# How do the second-order hyperfine shifts of $^3P_0$ and $^3P_1$ respond to the nuclear spin and the level spacings?

## Question

I am studying the second-order hyperfine shifts of the $^3P_0$ and $^3P_1$ levels of $^{87}$Sr with a model atom: two electrons in an $sp$ configuration, and a magnetic contact interaction between the nucleus and the $s$ electron. Every perturbing level gives me a squared 6j symbol, and the three hyperfine components of $^3P_1$ stop obeying the interval rule, although my Hamiltonian has no quadrupole term. What happens to the shifts if I

1. reverse the nuclear magnetic moment,
2. lower the nuclear spin at fixed magnetic moment,
3. move one perturbing level closer, or
4. invert the fine structure of the triplet?

Can I tell the signs before computing anything, and how large are the changes?

## Answer

The Biedenharn–Elliott identity turns each squared 6j symbol into at most three terms: a common shift, a dipole pattern and a quadrupole pattern. Each term is the product of a nuclear factor, an electronic factor and a function of the total angular momentum $F$. Your four changes can be read from these factors.

### Model and conventions

Angular momenta are in units of $\hbar$, energies are quoted as frequencies, and $[j]=2j+1$. Phases follow Condon and Shortley, and reduced matrix elements are normalised so that $\langle j\|\mathbf j\|j\rangle=\sqrt{j(j+1)(2j+1)}$.

The four electronic levels are taken as pure $LS$ states, with three independent intervals

$$\Delta_0=E(^3P_1)-E(^3P_0),\quad \Delta_2=E(^3P_2)-E(^3P_1),\quad \Delta_s=E(^1P_1)-E(^3P_1).$$

In the starting situation all three are positive. The perturbation is

$$V=a_s\,\mathbf s_1\cdot\mathbf I ,$$

where $\mathbf s_1$ is the spin of the $s$ electron and $\mathbf I$ the nuclear spin. At fixed electronic wave function $a_s\propto\mu/I$, with $\mu$ the nuclear magnetic moment. We work to second order in $V$, on the premise that $|a_s|(I+1)$ is small compared with every interval between the levels.

$V$ conserves $F$ and its projection. With $N=I(I+1)(2I+1)$, the formula for a scalar product of two vector operators gives

$$\langle J'F|V|JF\rangle=(-1)^{I+J+F}\sqrt N\begin{Bmatrix}I&J'&F\\J&I&1\end{Bmatrix}t. \tag{1}$$

Here $t=a_s\langle S'J'\|\mathbf s_1\|SJ\rangle$. Couple the two electron spins to $S$, and then $S$ with $L=1$ to $J$. The reduction formula for an operator acting on one part of a coupled system, used twice, gives

$$t=a_s(-1)^{S+S'+J}\sqrt{\tfrac32[S][S'][J][J']}\begin{Bmatrix}S'&J'&1\\J&S&1\end{Bmatrix}\begin{Bmatrix}\frac12&S'&\frac12\\S&\frac12&1\end{Bmatrix}. \tag{2}$$

For $^3P_1$ the diagonal element is $t=a_s\sqrt{3/8}$, so its first-order energy is $AK/2$, with

$$A=a_s/4,\qquad K=F(F+1)-I(I+1)-2 .$$

This is the interval rule: components $F$ and $F-1$ are separated by $AF$. The level $^3P_0$ has no first-order shift.

In second order, a level with energy $E$ and angular momentum $J$ is shifted by the other levels $n$, of energy $E_n$ and angular momentum $J'$:

$$\delta W_F=N\sum_n w_n\begin{Bmatrix}I&J'&F\\J&I&1\end{Bmatrix}^2,\qquad w_n=\frac{t_n^2}{E-E_n}. \tag{3}$$

The weight $w_n$ is positive for a perturber below the level and negative for one above it.

### The identity

One recoupling of three angular momenta has the amplitude

$$\langle (j_1j_2)j_{12},j_3;j\,|\,j_1,(j_2j_3)j_{23};j\rangle=(-1)^{j_1+j_2+j_3+j}\sqrt{[j_{12}][j_{23}]}\begin{Bmatrix}j_1&j_2&j_{12}\\j_3&j&j_{23}\end{Bmatrix}.$$

Couple four momenta $a,d,c,f$, in this order, to a total $r$. The five ways of bracketing them are the corners of a pentagon, and each edge is one recoupling. We compute the overlap of $|((ad)p,c)b,f;r\rangle$ with $|a,(d,(cf)q)e;r\rangle$ along both sides of the pentagon.

The short path passes through $|(ad)p,(cf)q;r\rangle$. It has no sum, because the end states fix $p$ and $q$:

$$(-1)^{\phi_2}\sqrt{[p][b][q][e]}\begin{Bmatrix}p&c&b\\f&r&q\end{Bmatrix}\begin{Bmatrix}a&d&p\\q&r&e\end{Bmatrix},$$

with $\phi_2=a+c+d+f+p+q+2r$. The long path passes through $|(a,(dc)x)b,f;r\rangle$ and $|a,((dc)x,f)e;r\rangle$, and sums over $x$:

$$\sqrt{[p][b][q][e]}\sum_x(-1)^{\phi_3}[x]\begin{Bmatrix}a&d&p\\c&b&x\end{Bmatrix}\begin{Bmatrix}a&x&b\\f&r&e\end{Bmatrix}\begin{Bmatrix}d&c&x\\f&e&q\end{Bmatrix},$$

with $\phi_3=2(a+c+d+f)+b+e+r+x$.

The two expressions are equal. With $R=a+b+c+d+e+f+p+q+r$ we have $\phi_3-\phi_2=R+x-2(p+q+r)$, and $p+q+r$ is an integer because these three form a triangle. A 6j symbol is unchanged by permuting its columns or by exchanging upper and lower entries in two columns. Rearranging in this way gives the Biedenharn–Elliott identity:

$$\sum_x(-1)^{R+x}[x]\begin{Bmatrix}a&b&x\\c&d&p\end{Bmatrix}\begin{Bmatrix}c&d&x\\e&f&q\end{Bmatrix}\begin{Bmatrix}e&f&x\\b&a&r\end{Bmatrix}=\begin{Bmatrix}p&q&r\\e&a&d\end{Bmatrix}\begin{Bmatrix}p&q&r\\f&b&c\end{Bmatrix}. \tag{4}$$

### Splitting the shift by rank

Put $a=b=p=I$, $c=d=1$, $e=f=J$, $q=J'$, $r=F$ and $x=k$. The right side of (4) becomes the square in (3), and $R=3I+2J+J'+F+2$. Hence

$$\delta W_F=N\sum_k(2k+1)\,\nu_k\,X_k(F)\sum_n w_n\,\epsilon_k(J'), \tag{5}$$

where

$$\nu_k=(-1)^{2I}\begin{Bmatrix}I&I&k\\1&1&I\end{Bmatrix},\qquad \epsilon_k=(-1)^{J+J'+k}\begin{Bmatrix}1&1&k\\J&J&J'\end{Bmatrix},$$

$$X_k=(-1)^{I+J+F}\begin{Bmatrix}J&J&k\\I&I&F\end{Bmatrix}.$$

The function $X_k$ is the $F$ dependence of a first-order interaction of rank $k$. The triangles $(1,1,k)$, $(J,J,k)$ and $(I,I,k)$ restrict $k$ to at most the smallest of $2$, $2J$ and $2I$. So $^3P_0$ receives a scalar shift, and $^3P_1$ receives ranks 0, 1 and 2 when $I\ge1$.

The closed forms of the nuclear factors are

$$\nu_0=-\frac1{\sqrt{3[I]}},\qquad \nu_1=\frac1{\sqrt{6N}},\qquad \nu_2=\sqrt{\frac{(2I-1)(2I+3)}{30N}}.$$

For any $J$, $X_0=1/\sqrt{[I][J]}$ and $\epsilon_0=-1/\sqrt{3[J]}$. For $J=1$,

$$X_1=\frac{K/2}{\sqrt{6N}},\qquad X_2=\frac{3K(K+1)-8I(I+1)}{\sqrt{120N(2I-1)(2I+3)}},$$

and the electronic factors, with $t$ from (2), are:

| Perturber of $^3P_1$ | $w_n$ | $\epsilon_1$ | $\epsilon_2$ |
|---|---|---|---|
| $^3P_0$ | $+a_s^2/(2\Delta_0)$ | $-1/3$ | $-1/3$ |
| $^3P_2$ | $-5a_s^2/(8\Delta_2)$ | $+1/6$ | $-1/30$ |
| $^1P_1$ | $-3a_s^2/(4\Delta_s)$ | $-1/6$ | $+1/6$ |

Equation (5) for $^3P_1$ now reads

$$\delta W_F=C_1+\delta A\,\frac K2+\delta B\,Q_F,\qquad Q_F=\frac{3K(K+1)-8I(I+1)}{8I(2I-1)}, \tag{6}$$

where $Q_F$ is the quadrupole pattern, normalised to $Q_{I+1}=1/4$. The three constants are

$$C_1=\frac{I(I+1)}9\sum_n w_n=\frac{I(I+1)a_s^2}{72}\left(\frac4{\Delta_0}-\frac5{\Delta_2}-\frac6{\Delta_s}\right), \tag{7}$$

$$\delta A=\frac12\sum_n w_n\epsilon_1=-\frac{a_s^2}{96}\left(\frac8{\Delta_0}+\frac5{\Delta_2}-\frac6{\Delta_s}\right), \tag{8}$$

$$\delta B=\frac{2I(2I-1)}3\sum_n w_n\epsilon_2=-\frac{I(2I-1)a_s^2}{72}\left(\frac8{\Delta_0}-\frac1{\Delta_2}+\frac6{\Delta_s}\right). \tag{9}$$

By the orthogonality of the 6j symbols, $X_1$ and $X_2$ average to zero with weights $2F+1$, so $C_1$ is the shift of the centroid. The constant $\delta B$ is the violation of the interval rule that you found. Eliminating the scalar and dipole terms from the three component energies $W_F$ gives

$$\delta B=\frac{2I(2I-1)}{3(2I+1)}\left[\frac{W_{I+1}-W_I}{I+1}-\frac{W_I-W_{I-1}}{I}\right]. \tag{10}$$

For $^3P_0$, equation (2) gives $t^2=a_s^2/2$ with $^3P_1$, $t^2=a_s^2/4$ with $^1P_1$, and zero with $^3P_2$. Its shift is

$$C_0=\frac{I(I+1)}3\sum_n w_n=-\frac{I(I+1)a_s^2}{12}\left(\frac2{\Delta_0}+\frac1{\Delta_0+\Delta_s}\right). \tag{11}$$

### Predictions by reasoning

**1. Reversing the moment.** The weights contain $a_s^2$, so none of the four second-order constants changes. The first-order constant $A$ does change sign. The order of the $F$ components is reversed, and so is the sign of the relative correction $\delta A/A$.

**2. Lowering the spin at fixed moment.** Now $a_sI$ is constant and the factors $\epsilon_k$ are untouched, so

$$C_0,\,C_1\propto1+\frac1I,\qquad \delta A\propto\frac1{I^2},\qquad \delta B\propto2-\frac1I .$$

No sign changes. The magnitudes of $C_0$, $C_1$ and $\delta A$ grow, while that of $\delta B$ shrinks. At $I=1/2$ the quadrupole term disappears, because the triangle $(I,I,2)$ cannot be formed.

**3. Moving one level closer.** Hold the other three levels fixed. The weight of the moved level grows in magnitude, so $C_1$, $\delta A$ and $\delta B$ change with the signs of $w_n$, $w_n\epsilon_1$ and $w_n\epsilon_2$. Together with (11), this gives the directions of change:

| Interval reduced | $C_0$ | $C_1$ | $\delta A$ | $\delta B$ |
|---|---|---|---|---|
| $\Delta_0$ | down | up | down | down |
| $\Delta_2$ | unchanged | down | down | up |
| $\Delta_s$ | down | down | up | down |

The last entry of the first row also follows from level repulsion. The single hyperfine component of $^3P_0$ has $F=I$, so it pushes $W_I$ up and leaves $W_{I\pm1}$ in place, which lowers the bracket in (10). For the other two rows the direction of repulsion does not settle the sign. Both $^3P_2$ and $^1P_1$ lie above $^3P_1$, yet they move $\delta B$ in opposite directions, because their $\epsilon_2$ have opposite signs.

**4. Inverting the triplet.** Reverse $\Delta_0$ and $\Delta_2$ at fixed $\Delta_s$. In (7)–(9) the triplet terms change sign and the singlet term stays. A constant therefore changes sign if its triplet part outweighs its singlet part. Its magnitude grows if the two parts were opposed before the inversion, and shrinks if they had the same sign. The level $^3P_0$ now lies above $^3P_1$ and is pushed upward by it.

### Sizes by calculation

Take the assumed parameters $2I$ = 9, $a_s$ = −1000 MHz, $\Delta_0$ = 6 THz, $\Delta_2$ = 12 THz and $\Delta_s$ = 200 THz. All numbers below belong to this model and are not data for strontium. The first-order constant is $A$ = −250 MHz, and equations (7)–(9) and (11) give, in kHz:

| Case | $C_0$ | $C_1$ | $\delta A$ | $\delta B$ |
|---|---|---|---|---|
| Reference | -697.5 | 75.6 | -17.9 | -640.0 |
| $\mu$ reversed | -697.5 | 75.6 | -17.9 | -640.0 |
| $I=3/2$, same $\mu$ | -951.2 | 103.1 | -161.2 | -480.0 |
| $\Delta_0$ halved | -1385.2 | 304.8 | -31.8 | -1306.7 |
| $\Delta_2$ halved | -697.5 | -67.6 | -22.3 | -598.3 |
| $\Delta_s$ halved | -707.0 | 65.3 | -17.6 | -655.0 |
| Triplet inverted | 676.9 | -96.2 | 18.5 | 610.0 |

**Moment.** The reversal takes $\delta A/A$ from 7.17 × 10⁻⁵ to −7.17 × 10⁻⁵.

**Spin.** Going from $I=9/2$ to $I=3/2$ triples $a_s$. The constants $C_0$ and $C_1$ are multiplied by 1.36, $\delta A$ by 9, and $\delta B$ by 0.750.

**Spacings.** Halving $\Delta_0$ multiplies $C_0$ by 1.99 and $\delta B$ by 2.04. It multiplies $C_1$ by 4.03, because the reference value is a difference: the term that doubles is 229 kHz, and the two upper levels contribute −154 kHz. Halving $\Delta_2$ raises $\delta B$ by 41.7 kHz, whereas halving $\Delta_s$ lowers it by 15 kHz.

As $^3P_2$ comes down, the brackets in (7) and (9) pass through zero at

$$\Delta_2=\frac5{4/\Delta_0-6/\Delta_s}\qquad\text{and}\qquad\Delta_2=\frac1{8/\Delta_0+6/\Delta_s},$$

respectively. The centroid shift vanishes at 7.85 THz, and the interval rule is restored, to second order, at 0.733 THz. Halving $\Delta_2$ crosses the first zero but not the second, so $C_1$ changes sign in that row and $\delta B$ does not.

Moving $^3P_2$ closer is followed continuously in the figure, which plots (7)–(9) against $\Delta_2$ at fixed $2I$ = 9, $a_s$ = −1000 MHz, $\Delta_0$ = 6 THz and $\Delta_s$ = 200 THz. Read from right to left, $C_1$ falls steeply and turns negative at 7.85 THz, while $\delta B$ rises more slowly and turns positive only at 0.733 THz. The dipole correction $\delta A$ also falls, but it stays small and negative throughout.

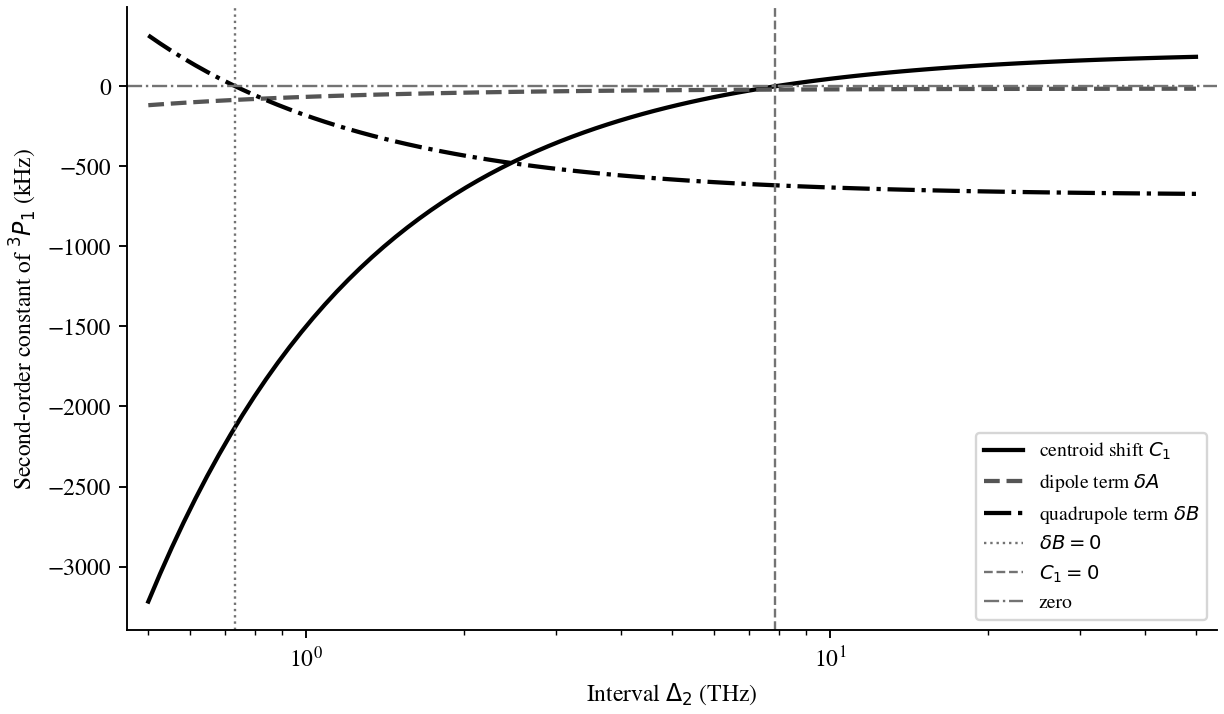

**Inversion.** All four constants change sign. The magnitudes of $C_1$ and $\delta A$ grow, since their singlet parts opposed their triplet parts. The magnitude of $\delta B$ shrinks, since its two parts had the same sign.

### Check by diagonalisation

Equations (1) and (2), with the level energies added on the diagonal, give a $4\times4$ Hamiltonian for $F=9/2$ and $3\times3$ Hamiltonians for $F=7/2$ and $F=11/2$. Their eigenvalues are obtained without identity (4). Subtracting the unperturbed and first-order energies in the reference case leaves these shifts, in kHz:

| State | Equations (6), (11) | Diagonalisation |
|---|---|---|
| $^3P_0$, $F=9/2$ | -697.51 | -697.48 |
| $^3P_1$, $F=7/2$ | -119.17 | -119.17 |
| $^3P_1$, $F=9/2$ | 520.21 | 520.18 |
| $^3P_1$, $F=11/2$ | -165.00 | -164.99 |

Each pair agrees within one part in a thousand. Inserting the three $^3P_1$ eigenvalues into (10) gives an apparent quadrupole constant of -639.97 kHz, against -640.00 kHz from (9).